Diffusion-limited emptying time of a flat photodiode

The result

A flat photodiode of length L holds N₀ signal electrons, spread evenly. At time t = 0 the transfer gate at one end opens. No electric field acts along the diode, so the electrons reach the gate by diffusion, with diffusion coefficient D. Let F(t) be the fraction still in the diode at time t. Two derivations below both give

F(t) = Σ w_m exp(−t/τ_m), m = 0, 1, 2, …   (1)

w_m = 8/[(2m+1)²π²],  τ_m = τ/(2m+1)²,  τ = 4L²/(π²D).   (2)

The term m = 0 decays most slowly. At late times the residue is therefore

F(t) ≈ (8/π²) exp(−t/τ).   (3)

The first derivation follows the charge density through the diode. The second follows a single electron until it meets the gate.

Model and conventions

The coordinate x runs along the transfer direction. The far end lies at x = 0 and the edge of the transfer gate at x = L. The following premises hold for both derivations.

1. The potential is flat between x = 0 and x = L. This includes the potential made by the signal electrons themselves, so there is no drift.
2. D has the same value everywhere and at all times.
3. The far end reflects: no electron crosses x = 0.
4. The gate absorbs perfectly: an electron that reaches x = L leaves at once and does not return.
5. No electrons are generated, trapped or lost by recombination during the transfer.
6. The gate spans the full width of the diode, the side walls, surface and bottom reflect, and the initial charge is uniform. Nothing then depends on width or depth, and one coordinate is enough.

The density n(x,t) is the number of electrons per unit length, summed over width and depth. Its initial value is n₀ = N₀/L. The number left is N(t) = ∫ n dx, taken from 0 to L, and F(t) = N(t)/N₀.

First derivation: modes of the charge density

Step 1: the equation. Fick's law gives the electron flux towards the gate as J = −D ∂n/∂x. Conservation of electrons requires ∂n/∂t = −∂J/∂x. Together they give the diffusion equation

∂n/∂t = D ∂²n/∂x².   (4)

The reflecting end has zero flux, so ∂n/∂x = 0 at x = 0. The absorbing end removes every arriving electron, so n = 0 at x = L.

Step 2: separation. Try n = X(x)·G(t) in equation (4) and divide by D·X·G:

G′/(D·G) = X″/X.

The left side depends on t and the right side on x, so both equal one constant, written −λ. The shape obeys X″ = −λX with X′(0) = 0 and X(L) = 0.

The sign of λ follows from the boundary conditions. Multiply X″ = −λX by −X and integrate from 0 to L by parts. The boundary term X·X′ vanishes at both ends, which leaves

∫ (X′)² dx = λ ∫ X² dx.

Hence λ cannot be negative. If λ were zero, X would be constant, and X(L) = 0 would make it zero everywhere. So λ is positive, and we may write λ = k² with k > 0.

Step 3: allowed shapes. The solution with zero slope at x = 0 is X = cos(kx). The condition at the gate is cos(kL) = 0, which selects

k_m = (2m+1)π/(2L), m = 0, 1, 2, …   (5)

The time factor obeys G′ = −D·k_m²·G, so mode m decays as exp(−D·k_m²·t). Its decay time is

τ_m = 1/(D·k_m²) = 4L²/[(2m+1)²π²D],

which is the set of times in equation (2). The slowest shape, cos(πx/2L), is a quarter of a cosine wave: flat at the far end and zero at the gate.

Step 4: fitting the initial charge. By the Sturm–Liouville theorem the functions cos(k_m x) are mutually orthogonal on 0 ≤ x ≤ L and form a complete set there. The initial density can thus be written, in the mean-square sense, as

n₀ = Σ b_m cos(k_m x).

Two integrals from 0 to L are needed:

∫ cos²(k_m x) dx = L/2,
∫ cos(k_m x) dx = sin(k_m L)/k_m = (−1)^m/k_m.

Multiplying the expansion by cos(k_m x) and integrating gives b_m·L/2 = n₀(−1)^m/k_m, so

b_m = 2n₀(−1)^m/(k_m L).

The density for t > 0 is

n(x,t) = Σ [2n₀(−1)^m/(k_m L)] cos(k_m x) exp(−D·k_m²·t).   (6)

Step 5: counting the electrons. For t > 0 the exponentials make series (6) converge uniformly in x, so it may be integrated term by term. Each cosine contributes (−1)^m/k_m once more. The two signs cancel, and

N(t) = Σ [2n₀/(k_m² L)] exp(−D·k_m²·t).

Division by N₀ = n₀L gives the weights

w_m = 2/(k_m L)² = 8/[(2m+1)²π²].

This is equation (1). The sum Σ 1/(2m+1)² = π²/8 makes the weights add up to 1, so F starts at 1 as it must.

Step 6: a check on the flux. The flux of the shape cos(k_m x) into the gate is D·k_m sin(k_m L) = D·k_m(−1)^m. The charge held in that shape is (−1)^m/k_m. Their ratio is D·k_m², the decay rate found in Step 3. The charge lost from each mode is the charge that crosses the gate edge.

Second derivation: the exit time of one electron

Step 1: the walk. Replace the diode by sites j = 0, 1, …, M with spacing a = L/M. An electron hops once in each time interval δ. From an interior site it moves left or right with probability 1/2 each. From site 0 it moves to site 1, which represents the reflecting end. At site M it is removed.

Each free hop has mean zero and mean square a². After a time t there have been t/δ independent hops, and the mean square displacement is a²t/δ. In one dimension D is defined by setting this equal to 2Dt, so

δ = a²/(2D).   (7)

Step 2: an equation for the exit time. Let T be the time at which the electron reaches site M. For s > 0 define u_j as the mean of exp(−sT) for an electron that starts at site j. The first hop costs a time δ, after which the walk starts afresh from the new site. Therefore

u_j = exp(−sδ)·(u_{j+1} + u_{j−1})/2 for 0 < j < M,
u_0 = exp(−sδ)·u_1,
u_M = 1.

Step 3: solving it. Define κ > 0 by cosh κ = exp(sδ). The identity

cosh[κ(j+1)] + cosh[κ(j−1)] = 2 cosh κ · cosh(κj)

shows that cosh(κj) satisfies the equation at every interior site. At j = 0 it gives cosh κ = exp(sδ)·1, which is the condition at the reflecting end. The value u_0 fixes all later values through the recurrence, so the solution is unique up to a factor. The condition u_M = 1 fixes that factor:

u_j = cosh(κj)/cosh(κM).

Step 4: small hops. Let a go to zero while L and D stay fixed. Equation (7) gives sδ = sa²/(2D). Expanding both sides of cosh κ = exp(sδ) to lowest order gives κ²/2 = sa²/(2D), so κ/a tends to q = √(s/D). With x = ja,

u(x) = cosh(qx)/cosh(qL).

The initial charge is uniform, so a randomly chosen electron starts anywhere along L with equal probability. The average over x is

U(s) = (1/L) ∫ u dx = tanh(qL)/(qL).   (8)

This function is the Laplace transform of the exit-time distribution. By the continuity theorem for Laplace transforms, the exit times of the lattice walk converge in distribution to those described by U(s).

Step 5: reading off the distribution. Put z = qL, so z² = sL²/D. The hyperbolic cosine has Euler's product

cosh z = Π [1 + 4z²/((2m+1)²π²)], m = 0, 1, 2, …

Take the logarithm and differentiate with respect to z. The left side becomes tanh z, and the right side becomes a sum. After division by z,

tanh z / z = Σ 8/[(2m+1)²π² + 4z²].   (9)

Take the factor (2m+1)²π² out of each denominator and insert z² = sL²/D:

U(s) = Σ w_m/(1 + sτ_m),   (10)

with w_m = 8/[(2m+1)²π²] and τ_m = 4L²/[(2m+1)²π²D]. In the limit s → 0 the left side tends to 1, so the weights add up to 1.

An exponentially distributed time with mean τ_m has the probability density exp(−t/τ_m)/τ_m. Its Laplace transform is 1/(1 + sτ_m). Equation (10) thus describes a mixture: with probability w_m the exit time is drawn from the exponential distribution with mean τ_m. A Laplace transform determines its probability distribution uniquely, so this mixture is the distribution of T.

The probability that T exceeds t is exp(−t/τ_m) for each component. Weighted and added, these probabilities give

P(T > t) = Σ w_m exp(−t/τ_m).

The expected fraction of electrons still in the diode is the probability that one of them has not yet left. This is equation (1) again, obtained without a density profile and without an expansion in orthogonal functions.

When the late form may be used

Divide equation (1) by its first term. The result is 1 + ε(t), where

ε(t) = Σ exp{−[(2m+1)² − 1]t/τ}/(2m+1)², m = 1, 2, 3, …

For m ≥ 1 the bracket (2m+1)² − 1 is at least 8. The remaining sum of 1/(2m+1)² from m = 1 onward equals π²/8 − 1. Hence

0 < ε(t) ≤ (π²/8 − 1) exp(−8t/τ).   (11)

The late form lies below the full series, and its relative shortfall dies out with at least the rate 8/τ. To keep ε below a chosen tolerance η, it suffices to wait until

t = (τ/8) ln[(π²/8 − 1)/η].

For η = 1 % this time is 0.394 τ. The values below compare the full series with the late form.

t = τ/4: series 0.64083, late form 0.63127, ε = 1.51 %
t = τ/2: series 0.49264, late form 0.49164, ε = 0.204 %
t = τ: series 0.29820, late form 0.29819, ε = 0.00373 %

The prefactor 8/π² = 0.811 is smaller than 1 because the faster modes carry the rest of the initial charge. Setting t = 0 in the late form does not return the full charge, since the late form omits those modes.

The plot below shows F from the full series and from the late form against t/τ, with a logarithmic time axis. Towards early times the series rises towards 1, while the late form levels off at 8/π². At the vertical line, the sufficient waiting time of 0.394 τ for η = 1 %, the two curves have nearly merged.

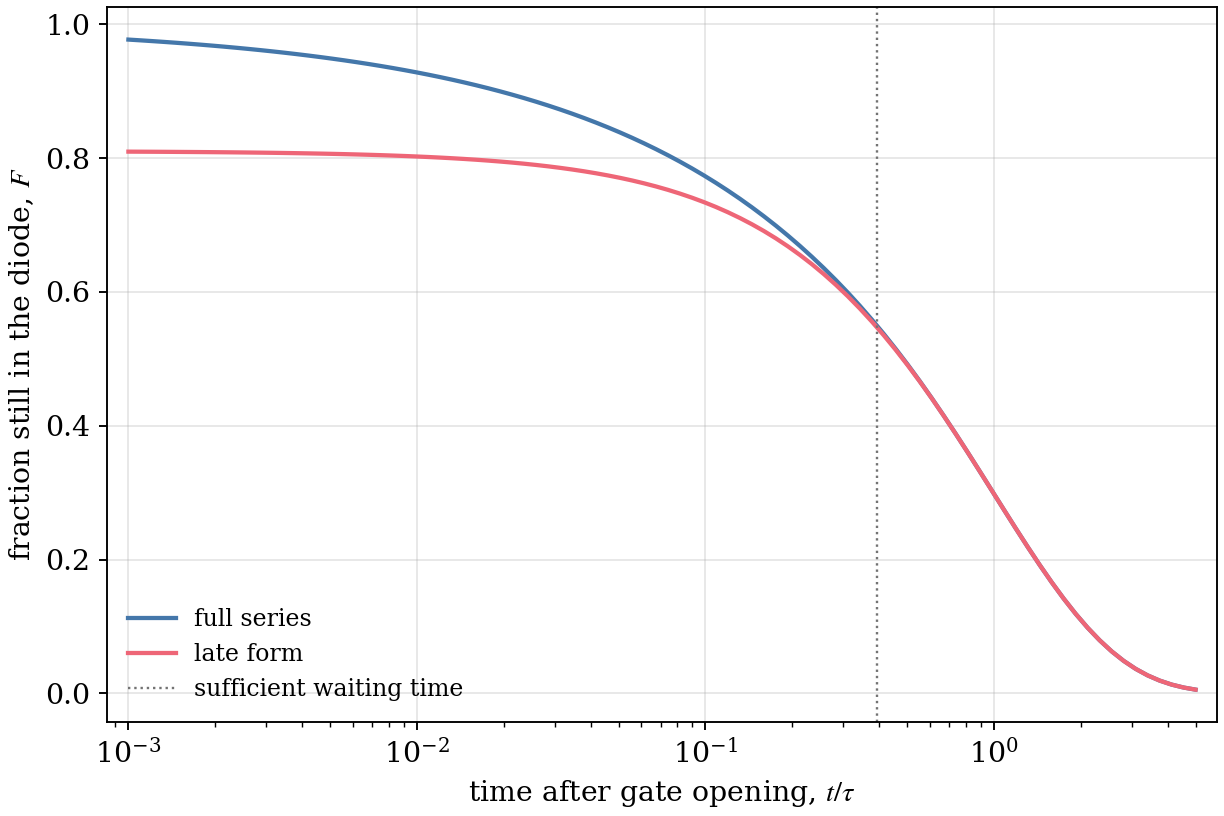

The mean exit time is a different time

The two derivations can be compared through a quantity that uses all modes: the mean exit time of an electron. In the second derivation, the mean of exp(−sT) begins as 1 − s·⟨T⟩ for small s. The expansion tanh z / z = 1 − z²/3 + … with z² = sL²/D then gives

⟨T⟩ = L²/(3D).   (12)

In the first derivation the mean exit time is the area under F(t):

∫ F dt = Σ w_m τ_m = [32L²/(π⁴D)] Σ 1/(2m+1)⁴.

The sum equals π⁴/96, and the area is again L²/(3D).

The late decay time exceeds this mean by the factor τ/⟨T⟩ = 12/π² = 1.22. Electrons that start near the gate leave early and pull the mean down. The late residue is governed by the quarter-wave shape, which has its maximum at the far end. If ⟨T⟩ is put into the exponent in place of τ, the predicted residue is too small.

A worked pixel

Take a model of a machine-vision global-shutter pixel with a photodiode of length L = 10 µm at 300 K. It holds N₀ = 10000 electrons when the transfer begins, and the gate stays open for 100 ns. The electron mobility is assumed to be μ = 1000 cm²/(V s). All times below are results of this model.

For nondegenerate electrons near thermal equilibrium the Einstein relation gives

D = μ·k_B·T/q_e = 25.9 cm²/s,

where k_B is Boltzmann's constant and q_e the elementary charge. Equation (2) then gives

τ = 4L²/(π²D) = 15.7 ns.

The gate time exceeds the waiting time for a tolerance of 1 %, so the late form applies within that tolerance. The expected residue at the end of the pulse is

N = N₀·(8/π²) exp(−t/τ) = 13.8 electrons.

With ⟨T⟩ = 12.9 ns in the exponent, the same formula would have returned 3.47 electrons.

Suppose the specification asks for an expected residue of N₁ = 1 electron. Solving equation (3) for the time gives

t₁ = τ ln[8N₀/(π²N₁)] = 141 ns.   (13)

This is longer than the available pulse. Two remedies follow from the formula.

The first is a longer pulse. Each additional time τ·ln 10 = 36.1 ns lowers the residue by a factor of ten.

The second is a shorter diode. Insert τ = 4L²/(π²D) into equation (13) and solve for the length:

L = (π/2) √{D·t/ln[8N₀/(π²N₁)]} = 8.42 µm.

This is the longest diode that meets the specification within the given pulse, for the same N₀ and D. Because τ grows as L², half the length needs a quarter of the transfer time at fixed N₀.

If the number of stored electrons also falls in proportion to L, the logarithm in equation (13) becomes smaller too. The transfer time then falls by more than a factor of four, as long as the expected initial charge remains large enough for equation (3) to be used.

What each route assumes

Both routes rest on the six premises stated at the start. They differ in what they add and in what they deliver.

The first route assumes that the charge can be described by a smooth density that obeys Fick's law. It uses the conservation of electrons and the completeness of the cosine modes. It does not need electrons to be discrete, and it does not ask how an individual electron moves. It delivers the profile n(x,t), equation (6), and from it the flux into the gate.

The second route assumes that each electron makes symmetric hops without memory, and that the hop length can be taken to zero at fixed D. It uses Euler's product and two theorems on Laplace transforms: continuity and uniqueness. It needs neither Fick's law nor an expansion of the initial density. It delivers the probability distribution of the exit time.

If the electrons also start at independent, uniformly distributed positions and move independently of one another, the second route gives the fluctuation of the residue. Each of the N₀ electrons remains with probability F, so the number left is binomial, with mean N₀F and standard deviation √[N₀F(1 − F)]. For the pixel above, the standard deviation at the end of the pulse is 3.71 electrons. This is the spread from one transfer to the next at fixed N₀.

The uniform start affects the two parts of equation (3) differently. For any other initial distribution, Step 4 of the first route gives the late prefactor

A = (4/π)·⟨cos(πx/2L)⟩,

where the average runs over the initial positions of the electrons. A uniform start has the average 2/π and returns A = 8/π². If all electrons start at the far end, the average is 1 and A = 4/π, the largest possible value. The decay time τ is the same in both cases, because it comes from the equation and the boundaries and not from the initial charge.

The ratio of the two prefactors is π/2. A start at the far end therefore lengthens the time to a given late residue by τ ln(π/2), which is 7.08 ns for the model pixel. A transfer time with this addition covers every initial distribution of the same N₀ electrons for which the late form is used.